Field-emission contact resistivity and the energy E₀₀

A metal on a heavily doped n-type semiconductor passes current by tunnelling through the depletion barrier. The specific contact resistivity ρc at zero bias follows from the barrier shape, the WKB transmission and the Fermi distribution.

1. Premises and conventions

SI units are used. The elementary charge q is positive, ε is the absolute static permittivity, k is the Boltzmann constant and T the temperature. Energies are measured from the conduction-band edge in the neutral bulk of the semiconductor. The metal fills x < 0 and the semiconductor x > 0.

(a) The semiconductor has one parabolic, isotropic band of mass m*, with spin degeneracy 2. It is degenerate: u = EF − Ec > 0 in the bulk.
(b) The net density N of ionised donors is uniform. Electrons are absent from the depletion layer 0 < x < W, and the bulk beyond it is neutral.
(c) The barrier height Φ = qφB, from the Fermi level to the band edge at the interface, is a fixed parameter. Image-force lowering is left out.
(d) Tunnelling conserves energy and transverse wavevector, and the metal offers a state for each incident electron. Below the barrier top the transmission is P = exp(−b), with b the WKB exponent; above the top P = 1.
(e) The voltage V is positive when the metal is positive with respect to the semiconductor. Then ρc = (dJ/dV)⁻¹ at V = 0, where J is the current density from metal to semiconductor.

2. Conductance at zero bias

Let E be the part of the electron energy that belongs to motion along x, and E⊥ the transverse part. Electrons flowing from the semiconductor to the metal carry the current J of premise (e). With velocity v along x and the density of states 2/(2π)³ in wavevector space,

J = q · 2/(2π)³ ∫ d³k v P (fs − fm).

Here v dkx = dE/ħ, and integration over the transverse angle gives d²k⊥ = (2πm*/ħ²) dE⊥. Hence

J = [q m*/(2π²ħ³)] ∫₀^∞ dE P(E,V) ∫₀^∞ dE⊥ [f(E + E⊥ − u) − f(E + E⊥ − u + qV)],

where f(z) = 1/(1 + exp(z/kT)). The second term holds because the Fermi level of the metal lies at u − qV.

Differentiate at V = 0. The derivative of P multiplies a vanishing difference of occupations and drops out. The derivative of the second occupation gives −q f′(E + E⊥ − u), whose integral over E⊥ is q f(E − u). Therefore

1/ρc = [q² m*/(2π²ħ³)] ∫₀^∞ P(E) f(E − u) dE.   (1)

With the Richardson constant A* = q m* k²/(2π²ħ³), the prefactor in (1) is qA*/k².

3. The barrier and its WKB exponent

The potential energy U(x) of an electron obeys Poisson's equation U″ = q²N/ε in the depletion layer, with U = U′ = 0 at x = W. Two integrations give

U(x) = Ub (1 − x/W)²,   Ub = q²NW²/(2ε) = Φ + u.

The last equality holds at zero bias, because the interface band edge lies Φ above the Fermi level and the Fermi level lies u above the bulk band edge.

For 0 < E < Ub the WKB exponent is

b(E) = (2/ħ) ∫ √(2m*[U(x) − E]) dx,

taken from x = 0 to the turning point U = E. Put r = 1 − x/W and e = E/Ub:

b(E) = (2W/ħ) √(2m*Ub) ∫ √(r² − e) dr,   r from √e to 1.

Inserting W = √(2εUb/(q²N)) gives W√(2m*Ub)/ħ = Ub/E₀₀, with

E₀₀ = (qħ/2) √(N/(εm*)).   (2)

The substitution r = √e cosh t turns the remaining integral into e ∫ sinh²t dt from 0 to θ, where cosh θ = √(Ub/E). Its value is (e/2)(sinh θ cosh θ − θ), so

b(E) = (E/E₀₀)(sinh θ cosh θ − θ),   cosh²θ = Ub/E.   (3)

4. Expansion about the Fermi level

At fixed Ub, differentiating cosh²θ = Ub/E gives dθ/dE = −coth θ/(2E). Since d(sinh θ cosh θ − θ)/dθ = 2 sinh²θ, equation (3) yields

db/dE = (1/E₀₀)[sinh θ cosh θ − θ − sinh θ cosh θ] = −θ/E₀₀,
d²b/dE² = coth θ/(2E E₀₀) > 0.

At E = u write θ = θF. From cosh²θF = (Φ + u)/u follows sinh²θF = Φ/u, so

θF = arsinh √(Φ/u),
bF = b(u) = (u/E₀₀)(sinh θF cosh θF − θF) = [√(Φ(Φ + u)) − uθF]/E₀₀,
c₁ = −db/dE at E = u = θF/E₀₀.   (4)

The field-emission approximation replaces b(E) by its tangent at the Fermi level, b ≈ bF − c₁(E − u), and extends the lower limit of (1) to −∞. With t = (E − u)/kT and a = c₁kT, the integrand is then proportional to exp(at)/(1 + exp t). For 0 < a < 1 it has its maximum at t = ln[a/(1 − a)] and decays exponentially on both sides.

5. The energy integral

The substitution w = exp t and Euler's integral give, for 0 < a < 1,

∫ exp(at)/(1 + exp t) dt = ∫₀^∞ w^(a−1)/(1 + w) dw = π/sin(πa),

where the first integral runs over all t. For a ≥ 1 it diverges at large t, so the condition c₁kT < 1 is part of the result. Equation (1) becomes

1/ρc = (qA*/k²) exp(−bF) πkT/sin(πc₁kT),

and therefore

ρc = [k sin(πc₁kT)/(πqA*T)] exp(bF),   0 < c₁kT < 1.   (5)

The two approximations of section 4 act in one direction. Because b is convex, it lies on or above its tangent for 0 < E < Ub, so the tangent overestimates P there. At E = Ub the tangent is at or below b = 0, and it falls further at higher E, so exp(−tangent) is at least 1 = P. Below E = 0 the extended integral adds a positive part that (1) lacks. Equation (5) is thus a lower bound to the ρc that follows from (1) with the same P.

6. The limit of small u/Φ

For u/Φ → 0, sinh θF approaches exp(θF)/2, and (4) gives to leading orders

c₁ → ln(4Φ/u)/(2E₀₀),
bF → Φ/E₀₀ − (u/2E₀₀)[ln(4Φ/u) − 1].

If the second term of bF is also much smaller than 1, then

ρc ≈ [k sin(πc₁kT)/(πqA*T)] exp(qφB/E₀₀).   (6)

The second condition is separate from the first, because the correction stands in an exponent and is measured against E₀₀. Equation (5) needs neither condition.

7. Dependence on temperature and doping

Hold u and Φ fixed and let y = πc₁kT. Since A* does not contain T, (5) can be written

ρc(T) = ρc(0) (sin y)/y,   ρc(0) = [k²c₁/(qA*)] exp(bF).   (7)

The exponent bF does not contain T. The temperature acts through (sin y)/y, which starts at 1 with zero slope and decreases on 0 < y < π.

For the doping dependence, set s = N^(−1/2) and hold Φ, T, ε and m* fixed. Then 1/E₀₀ = Ks with K = 2√(εm*)/(qħ). For u take the zero-temperature value of a parabolic band with electron density N,

u = ħ²(3π²N)^(2/3)/(2m*),   (8)

so that du/ds = −4u/(3s). At fixed Φ, sinh²θF = Φ/u gives dθF/du = −tanh θF/(2u). With B = E₀₀bF = u(sinh θF cosh θF − θF) this leads to

dB/du = sinh θF cosh θF − θF − sinh²θF tanh θF = tanh θF − θF < 0.

Since B → Φ for u → 0, it follows that bF < Φ/E₀₀ for every u > 0. Equation (6) therefore exceeds (5) when both use the same c₁. Differentiating bF = KsB and c₁ = KsθF gives

d(bF)/ds = K[B + (4u/3)(θF − tanh θF)],
d(c₁)/ds = K[θF + (2/3) tanh θF].

As ln ρc = bF + ln sin(πc₁kT) + constant, the slope is d(ln ρc)/ds = KΦD, with

D = {B + (4u/3)(θF − tanh θF) + πkT cot(πc₁kT)[θF + (2/3) tanh θF]}/Φ.   (9)

A plot of ln ρc against N^(−1/2) is nearly straight, with slope close to KΦ, over a doping range in which D stays close to 1.

8. Illustration: a model of Ti on Si-implanted β-Ga₂O₃

Take N = 5 × 10¹⁹ cm⁻³, uniform and fully ionised, and T = 300 K, with the barrier normal along a*. The relative static permittivity along a* is 10.2 (compiled room-temperature value, Gopalan 2020). The effective mass m* = 0.28 mₑ and the barrier φB = 0.6 V are assumed, so the results are those of the model. Equation (8) supplies u.

Barrier:
u = 0.177 eV, which is 6.84 kT
Ub = 0.777 eV
W = 4.18 nm
E₀₀ = 77.7 meV

Transmission:
θF = 1.37
bF = 5.67
c₁ = 17.6 eV⁻¹
c₁kT = 0.456, below 1 as (5) requires

Resistivity:
A* = 33.6 A cm⁻² K⁻²
ρc = 7.80 × 10⁻⁷ Ω cm² from (5)

Numerical integration of (1) with the full exponent (3), and P = 1 above the barrier, gives 8.91 × 10⁻⁷ Ω cm². This is 1.14 times the value from (5), in accord with the lower bound of section 5. Replacing bF by qφB/E₀₀ = 7.72, as in (6), would multiply the result of (5) by 7.81. The finite Fermi energy must therefore be kept in the exponent at this doping.

The specific contact resistivity ρc is plotted against the donor density N for the numerical integral (1), for (5), and for (6) with the same c₁ as in (5). The temperature of 300 K, φB = 0.6 V, m* = 0.28 mₑ and the relative permittivity of 10.2 are held fixed, while u follows N by (8). All three curves fall with doping; (5) stays close below the numerical integral, whereas (6) lies well above both.

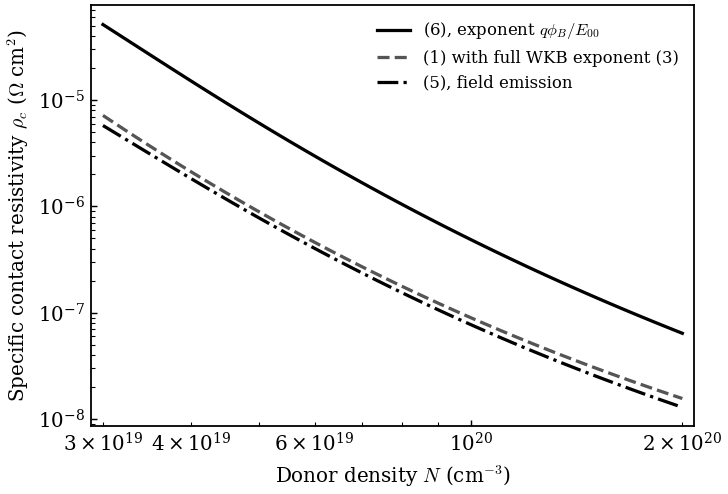

By (7), ρc at 300 K is 0.691 times its zero-temperature value. By (9), D = 0.964 at the stated N and D = 1.08 at twice that N. Both lie within one tenth of 1, so at these two dopings the local slope of ln ρc against N^(−1/2) is close to 2φB√(εm*)/ħ, which is KΦ.